\section*{Platen variance in the restricted and unrestricted mixed models}

\subsection*{Problem}

Two slurry types, the levels $i=1,\dots,a$ of a fixed factor with $a=2$, are each run on the same $b=7$ copper polishing platens $j$, drawn at random from a large population. In each cell $(i,j)$, $n=3$ wafers $k$ are polished for the same time, and the removed copper thickness $y_{ijk}$ is recorded. The table gives the cell means $\bar y_{ij}$ and the sample standard deviations $s_{ij}$ (divisor $n-1$) in nm. The values are made up for this exercise and rounded to a step of $q=1$ nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
Platen $j$ & $\bar y_{1j}$ & $s_{1j}$ & $\bar y_{2j}$ & $s_{2j}$ \\
\hline
1 & 512 & 9 & 566 & 10 \\
2 & 486 & 14 & 563 & 6 \\
3 & 531 & 5 & 585 & 13 \\
4 & 498 & 11 & 541 & 8 \\
5 & 474 & 7 & 554 & 12 \\
6 & 520 & 16 & 548 & 4 \\
7 & 508 & 4 & 584 & 11 \\
\hline
\end{tabular}
\end{center}

Two models are proposed. In both, the mean $\mu$ and the slurry effects $\alpha_i$ are constants with $\sum_i\alpha_i=0$, the random terms are jointly normal with zero mean, and different platens are independent. The wafer errors $\varepsilon_{ijk}$ have variance $\sigma_E^2$ and are independent of each other and of the other terms.

The \emph{unrestricted model} U is
\begin{equation}
y_{ijk}=\mu+\alpha_i+B_j+C_{ij}+\varepsilon_{ijk},
\end{equation}
where the platen terms $B_j$, of variance $\sigma_B^2$, and the interaction terms $C_{ij}$, of variance $\sigma_{AB}^2$, are all independent.

The \emph{restricted model} R is
\begin{equation}
y_{ijk}=\mu+\alpha_i+B_j^*+C_{ij}^*+\varepsilon_{ijk},\qquad \sum_i C_{ij}^*=0,
\end{equation}
where $B_j^*$ has variance $\sigma_{B*}^2$ and is independent of the $C_{ij}^*$. Its interaction component is defined by the convention
\begin{equation}\label{eq:conv}
\mathrm{Cov}(C_{ij}^*,C_{i'j}^*)=\sigma_{AB*}^2\left(\delta_{ii'}-\frac1a\right),
\end{equation}
with $\delta_{ii'}$ the Kronecker delta.

\begin{enumerate}
\item[(a)] Find the map between the parameters of U and R, and the range in which it can be inverted.
\item[(b)] Derive the distributions of the mean squares.
\item[(c)] Infer the variance components of both models and the slurry difference from the data.
\item[(d)] Carry the sampling and rounding errors through to the variance components.
\item[(e)] Test for a vanishing platen component in each model at the level $\gamma=0.05$, and give confidence intervals that correspond to the tests.
\end{enumerate}

\subsection*{Solution}

Formulas written with general $a$, $b$ and $n$ hold for a balanced design with $a,b,n\ge2$ under the premises above.

\subsubsection*{(a) The equivalence map}

Start from U, let $\bar C_j=a^{-1}\sum_i C_{ij}$, and move this average from the interaction into the platen term:
\begin{equation}
B_j^*=B_j+\bar C_j,\qquad C_{ij}^*=C_{ij}-\bar C_j .
\end{equation}
Every $y_{ijk}$ is unchanged, and $\sum_i C_{ij}^*=0$. Both $\mathrm{Var}\,\bar C_j$ and $\mathrm{Cov}(C_{ij},\bar C_j)$ equal $\sigma_{AB}^2/a$, so
\begin{align}
\mathrm{Var}\,B_j^*&=\sigma_B^2+\sigma_{AB}^2/a,\\
\mathrm{Cov}(C_{ij}^*,C_{i'j}^*)&=\sigma_{AB}^2\,(\delta_{ii'}-1/a),\\
\mathrm{Cov}(B_j^*,C_{ij}^*)&=\sigma_{AB}^2/a-\sigma_{AB}^2/a=0 .
\end{align}
Uncorrelated jointly normal variables are independent. The new terms therefore satisfy all premises of R, including \eqref{eq:conv}, with the same $\sigma_E^2$ and
\begin{equation}\label{eq:map}
\boxed{\;\sigma_{B*}^2=\sigma_B^2+\frac{\sigma_{AB}^2}{a},\qquad \sigma_{AB*}^2=\sigma_{AB}^2\;}
\end{equation}

For the converse, compare the covariances of two different wafers on one platen. With the same slurry, U gives $\sigma_B^2+\sigma_{AB}^2$ and R gives $\sigma_{B*}^2+(1-1/a)\sigma_{AB*}^2$. With different slurries, U gives $\sigma_B^2$ and R gives $\sigma_{B*}^2-\sigma_{AB*}^2/a$. A normal distribution is fixed by its means and covariances, and equating these pairs gives \eqref{eq:map} as the unique solution. Since $\sigma_B^2$ cannot be negative, a model R has a counterpart U if and only if
\begin{equation}\label{eq:range}
\sigma_{B*}^2\ge\sigma_{AB*}^2/a .
\end{equation}
In this range the two models give the same distribution of the data, so no data can distinguish them. Outside it, R describes a negative covariance between slurries on one platen.

Thus $\sigma_B^2$ is the covariance between the removals with different slurries on one platen. The component $\sigma_{B*}^2$ is the variance among platens of the removal averaged over the $a$ slurries, without wafer error. From here on, $\sigma_{AB}^2$ denotes the interaction component of either model.

\subsubsection*{(b) The mean squares}

Collect the $a$ cell means of platen $j$ in a column $\mathbf y_j$. Let $I$ be the $a\times a$ identity, $P$ the matrix with all entries $1/a$, and $Q=I-P$. Then $P$ and $Q$ are orthogonal projectors of ranks $1$ and $a-1$, with $PQ=0$. The covariance matrix of $\mathbf y_j$ in the two models is
\begin{align}
V_{\mathrm U}&=a\sigma_B^2P+\left(\sigma_{AB}^2+\sigma_E^2/n\right)I,\\
V_{\mathrm R}&=a\sigma_{B*}^2P+\sigma_{AB}^2Q+(\sigma_E^2/n)\,I .
\end{align}
Inserting $I=P+Q$ brings both to the form
\begin{equation}\label{eq:spec}
nV=\lambda_BP+\lambda_{AB}Q,
\end{equation}
where, with $\lambda_E$ defined for the wafer error,
\begin{equation}\label{eq:ems}
\begin{aligned}
\lambda_B&=\sigma_E^2+n\sigma_{AB}^2+an\sigma_B^2=\sigma_E^2+an\sigma_{B*}^2,\\
\lambda_{AB}&=\sigma_E^2+n\sigma_{AB}^2,\\
\lambda_E&=\sigma_E^2 .
\end{aligned}
\end{equation}

Let $\mathbf z_j=\mathbf y_j-b^{-1}\sum_{j'}\mathbf y_{j'}$. The mean squares for platens, interaction and error are
\begin{equation}\label{eq:ms}
M_B=\frac{n}{\nu_B}\sum_j\mathbf z_j^{\mathsf T}P\mathbf z_j,\qquad
M_{AB}=\frac{n}{\nu_{AB}}\sum_j\mathbf z_j^{\mathsf T}Q\mathbf z_j,\qquad
M_E=\frac1{ab}\sum_{i,j}s_{ij}^2,
\end{equation}
with degrees of freedom $\nu_B=b-1$, $\nu_{AB}=(a-1)(b-1)$ and $\nu_E=ab(n-1)$.

In an orthonormal basis that diagonalises $P$ and $Q$, the $a$ coordinates of $\sqrt n\,\mathbf y_j$ are independent by \eqref{eq:spec}. One has variance $\lambda_B$, and the other $a-1$ have variance $\lambda_{AB}$. Each coordinate forms a normal sample of size $b$ over the platens. By Cochran's theorem, its centred sum of squares is its variance times a chi-square variable with $b-1$ degrees of freedom. The deviations within cells are independent of the cell means and contribute $n-1$ degrees of freedom per cell. The three mean squares are therefore independent, and for $r=B,AB,E$,
\begin{equation}\label{eq:chi}
M_r\sim\lambda_r\frac{\chi^2_{\nu_r}}{\nu_r},\qquad
\mathrm E[M_r]=\lambda_r,\qquad
\mathrm{Var}\,M_r=\frac{2\lambda_r^2}{\nu_r}.
\end{equation}

\subsubsection*{(c) Inversion of the data}

The slurry averages are $\bar y_1=504.1$ nm and $\bar y_2=563.0$ nm. With $z_{ij}=\bar y_{ij}-\bar y_i$, define $S_{ii'}=\sum_j z_{ij}z_{i'j}/(b-1)$. The table gives
\begin{equation}
S_{11}=387.5\ \mathrm{nm}^2,\qquad
S_{22}=287.3\ \mathrm{nm}^2,\qquad
S_{12}=144.0\ \mathrm{nm}^2 .
\end{equation}
For $a=2$ the quadratic forms in \eqref{eq:ms} are $(z_{1j}+z_{2j})^2/2$ and $(z_{1j}-z_{2j})^2/2$. Hence
\begin{align}
M_B&=\tfrac n2\,(S_{11}+S_{22}+2S_{12})=1444.2\ \mathrm{nm}^2, & \nu_B&=6,\\
M_{AB}&=\tfrac n2\,(S_{11}+S_{22}-2S_{12})=580.2\ \mathrm{nm}^2, & \nu_{AB}&=6,\\
M_E&=99.6\ \mathrm{nm}^2, & \nu_E&=28.
\end{align}

Solving the linear equations \eqref{eq:ems} with $M_r$ in place of $\lambda_r$ gives unbiased estimators, marked by hats:
\begin{equation}\label{eq:est}
\begin{aligned}
\hat\sigma_E^2&=M_E=99.6\ \mathrm{nm}^2,\\
\hat\sigma_{AB}^2&=\frac{M_{AB}-M_E}{n}=160.2\ \mathrm{nm}^2,\\
\hat\sigma_B^2&=\frac{M_B-M_{AB}}{an}=144.0\ \mathrm{nm}^2,\\
\hat\sigma_{B*}^2&=\frac{M_B-M_E}{an}=224.1\ \mathrm{nm}^2 .
\end{aligned}
\end{equation}
The two platen estimates differ by $\hat\sigma_{AB}^2/a=80.1$ nm$^2$, so the estimators obey the map \eqref{eq:map}. For $a=2$, $\hat\sigma_B^2$ reduces to the sample covariance $S_{12}$, in agreement with its meaning in (a). It is positive, so the fitted parameters satisfy \eqref{eq:range} and both models are admissible.

The slurry difference $\Delta=\alpha_2-\alpha_1$ is estimated by $\bar y_2-\bar y_1$. The contrast vector $(-1,1)^{\mathsf T}$ lies in the range of $Q$ and has squared length $2$, so \eqref{eq:spec} gives $\mathrm{Var}\,\hat\Delta=2\lambda_{AB}/(nb)$ in both models. With $M_{AB}$ for $\lambda_{AB}$, the result is $\hat\Delta=58.9$ nm with a standard error of 7.4 nm.

\subsubsection*{(d) Propagation of errors}

Suppose the mean squares carry uncorrelated errors of variances $v_B$, $v_{AB}$ and $v_E$. The estimators \eqref{eq:est} are linear in the mean squares, so
\begin{equation}\label{eq:var}
\begin{aligned}
\mathrm{Var}\,\hat\sigma_E^2&=v_E, &
\mathrm{Var}\,\hat\sigma_{AB}^2&=\frac{v_{AB}+v_E}{n^2},\\
\mathrm{Var}\,\hat\sigma_B^2&=\frac{v_B+v_{AB}}{a^2n^2}, &
\mathrm{Var}\,\hat\sigma_{B*}^2&=\frac{v_B+v_E}{a^2n^2}.
\end{aligned}
\end{equation}
Estimators that share a mean square are correlated:
\begin{equation}\label{eq:cov}
\mathrm{Cov}(\hat\sigma_B^2,\hat\sigma_{AB}^2)=-\frac{v_{AB}}{an^2},\qquad
\mathrm{Cov}(\hat\sigma_{B*}^2,\hat\sigma_{AB}^2)=\frac{v_E}{an^2}.
\end{equation}
The first covariance is needed to carry errors through the map:
\begin{equation}
\mathrm{Var}\left(\hat\sigma_B^2+\frac{\hat\sigma_{AB}^2}{a}\right)
=\frac{(v_B+v_{AB})+(v_{AB}+v_E)-2v_{AB}}{a^2n^2}
=\mathrm{Var}\,\hat\sigma_{B*}^2 .
\end{equation}

\paragraph{Sampling.} The random choice of platens and the wafer errors give $v_r=2\lambda_r^2/\nu_r$ by \eqref{eq:chi}. Standard errors are evaluated at $\lambda_r=M_r$.

\paragraph{Rounding.} Assume that the rounding errors of the table entries are independent and uniform between $-q/2$ and $q/2$, with variance $u^2=q^2/12$, and work to first order in them. Let $\mathbf e_j$ be the error of $\mathbf y_j$. The error of the slurry averages drops out because $\sum_j\mathbf z_j=0$, and \eqref{eq:ms} gives
\begin{equation}
\delta M_B=\frac{2n}{\nu_B}\sum_j\mathbf z_j^{\mathsf T}P\mathbf e_j,\qquad
\delta M_{AB}=\frac{2n}{\nu_{AB}}\sum_j\mathbf z_j^{\mathsf T}Q\mathbf e_j,\qquad
\delta M_E=\frac{2}{ab}\sum_{i,j}s_{ij}\,\delta s_{ij}.
\end{equation}
The first two are uncorrelated because $PQ=0$, and the third depends on different entries. Squaring and averaging, with $P^2=P$ and $Q^2=Q$, yields
\begin{equation}
v_B=\frac{4nu^2M_B}{\nu_B},\qquad
v_{AB}=\frac{4nu^2M_{AB}}{\nu_{AB}},\qquad
v_E=\frac{4u^2M_E}{ab}.
\end{equation}

Inserting each set of $v_r$ in \eqref{eq:var} and taking square roots gives the following errors, all in nm$^2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Component & Estimate & Sampling error & Rounding error \\
\hline
$\sigma_E^2$ (U and R) & 100 & 27 & 1.5 \\
$\sigma_{AB}^2$ (U and R) & 160 & 112 & 3.3 \\
$\sigma_B^2$ (U) & 144 & 150 & 3.1 \\
$\sigma_{B*}^2$ (R) & 224 & 139 & 2.6 \\
\hline
\end{tabular}
\end{center}

Each rounding error is less than a tenth of the corresponding sampling error. The sampling error of $\hat\sigma_B^2$ exceeds the estimate itself. By \eqref{eq:cov}, the sampling correlation with $\hat\sigma_{AB}^2$ is $-0.372$ for $\hat\sigma_B^2$ and $0.003$ for $\hat\sigma_{B*}^2$.

At fixed $n$, the sampling variance of $\hat\sigma_B^2$ is proportional to $1/(b-1)$. At fixed $b$, inserting \eqref{eq:ems} in \eqref{eq:var} gives
\begin{equation}
\lim_{n\to\infty}\mathrm{Var}\,\hat\sigma_B^2
=\frac{2}{b-1}\left[\sigma_{B*}^4+\frac{\sigma_{AB}^4}{a^2(a-1)}\right].
\end{equation}
With the fitted components, unlimited wafers on these seven platens would lower the standard error from 150 to 137 nm$^2$.

\subsubsection*{(e) Two different platen hypotheses}

In this part the table entries are treated as unrounded. By \eqref{eq:chi}, the ratio $(M_r/\lambda_r)/(M_s/\lambda_s)$ of two different mean squares follows the $F$ distribution with $\nu_r$ and $\nu_s$ degrees of freedom. From \eqref{eq:ems},
\begin{align}
H_{\mathrm U}&:\ \sigma_B^2=0\iff\lambda_B=\lambda_{AB},\\
H_{\mathrm R}&:\ \sigma_{B*}^2=0\iff\lambda_B=\lambda_E,\\
H_{AB}&:\ \sigma_{AB}^2=0\iff\lambda_{AB}=\lambda_E .
\end{align}
Each hypothesis is rejected for large values of the corresponding ratio of mean squares. All three numerators have six degrees of freedom. For a denominator with $\nu$ degrees of freedom, put $m=\nu/2$ and $x=\nu/(\nu+6f)$. The probability that $F$ exceeds $f$ is then the incomplete beta integral
\begin{equation}
\begin{aligned}
T_\nu(f)&=\frac{m(m+1)(m+2)}{2}\int_0^x t^{m-1}(1-t)^2\,dt\\
&=x^m\left[1+m(1-x)+\frac{m(m+1)}{2}(1-x)^2\right].
\end{aligned}
\end{equation}
The critical value $f_+$ solves $T_\nu(f_+)=\gamma$, and the $p$-value is $T_\nu$ at the observed ratio.

\begin{center}
\begin{tabular}{lccccl}
\hline
Hypothesis & Ratio & Value & $f_+$ & $p$ & Decision \\
\hline
$H_{\mathrm U}$ & $M_B/M_{AB}$ & 2.49 & 4.28 & $0.15$ & not rejected \\
$H_{\mathrm R}$ & $M_B/M_E$ & 14.5 & 2.45 & $1.8 \times 10^{-7}$ & rejected \\
$H_{AB}$ & $M_{AB}/M_E$ & 5.83 & 2.45 & $4.9 \times 10^{-4}$ & rejected \\
\hline
\end{tabular}
\end{center}

The first two decisions are compatible. Within U, the map \eqref{eq:map} turns $H_{\mathrm R}$ into the joint statement $\sigma_B^2=\sigma_{AB}^2=0$, which is stronger than $H_{\mathrm U}$. If $H_{\mathrm U}$ holds, $M_B/M_E$ is distributed as $\lambda_{AB}/\lambda_E$ times an $F$ variable and exceeds its critical value with probability $T_{\nu_E}(f_+\lambda_E/\lambda_{AB})$. At the fitted $\sigma_{AB}^2$ and $\sigma_E^2$ this probability is 0.86. It is the rate at which the restricted ratio would reject a true $H_{\mathrm U}$, in place of the intended 0.05.

How strong must the interaction be before the choice of ratio matters? The figure shows the probability that each ratio exceeds its critical value as a function of $\sigma_{AB}^2$, for the present design with $\sigma_B^2=0$ and $\sigma_E^2=99.6$ nm$^2$. The ratio $M_B/M_{AB}$ keeps the level $\gamma=0.05$ throughout, whereas $M_B/M_E$ does so only at $\sigma_{AB}^2=0$ and already rejects with probability 0.32 at $\sigma_{AB}^2=\sigma_E^2/n=33$ nm$^2$, well below the fitted 160 nm$^2$.

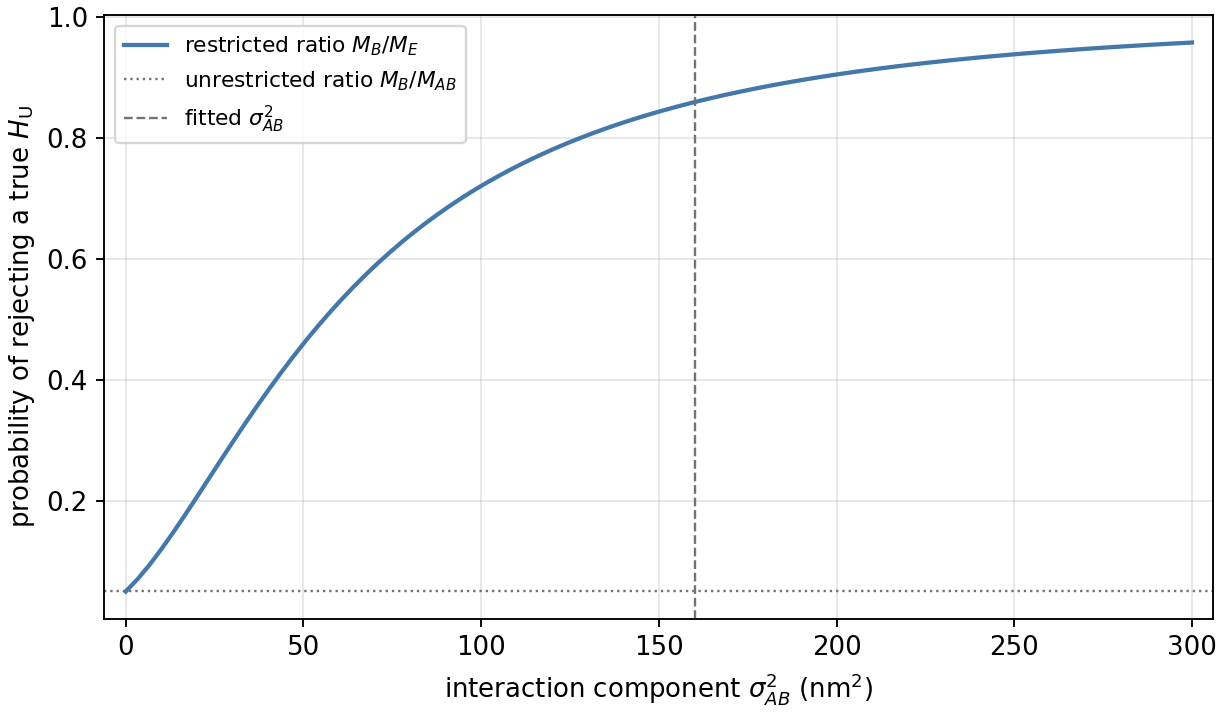

The hypothesis $H_{\mathrm R}$ is rejected although $\hat\sigma_{B*}^2$ lies less than two standard errors from zero, because that standard error was evaluated at $\lambda_B=M_B$. Under $H_{\mathrm R}$, with $\lambda_B=\lambda_E$ estimated by $M_E$, \eqref{eq:var} gives 10.6 nm$^2$ instead.

For the intervals, let $f_-$ solve $T_\nu(f_-)=1-\gamma$, which gives 0.233 for $\nu=\nu_{AB}$ and 0.262 for $\nu=\nu_E$. With probability $1-2\gamma=0.90$, for either denominator $s=AB$ or $s=E$,
\begin{equation}
\frac{M_B}{M_s\,f_+}\le\frac{\lambda_B}{\lambda_s}\le\frac{M_B}{M_s\,f_-}.
\end{equation}
By \eqref{eq:spec}, the correlation $\rho$ between two cell means of one platen is an increasing function of $\lambda_B/\lambda_{AB}$. By \eqref{eq:ems}, $\sigma_{B*}^2/\sigma_E^2$ is an increasing function of $\lambda_B/\lambda_E$:
\begin{equation}
\rho=\frac{\lambda_B/\lambda_{AB}-1}{\lambda_B/\lambda_{AB}+a-1},\qquad
\frac{\sigma_{B*}^2}{\sigma_E^2}=\frac{\lambda_B/\lambda_E-1}{an}.
\end{equation}
The estimates are 0.43 and 2.25, and the two separate confidence intervals are
\begin{equation}
-0.26\le\rho\le 0.83,\qquad
0.82\le\frac{\sigma_{B*}^2}{\sigma_E^2}\le 9.06.
\end{equation}
The first interval contains zero and extends to negative values, which violate \eqref{eq:range} and belong to R alone. The second excludes zero.

At the stated level, the data show that the platens differ in their removal averaged over the two slurries, and that the slurry difference varies from platen to platen. They do not establish a positive covariance $\sigma_B^2$ between the two slurries on one platen.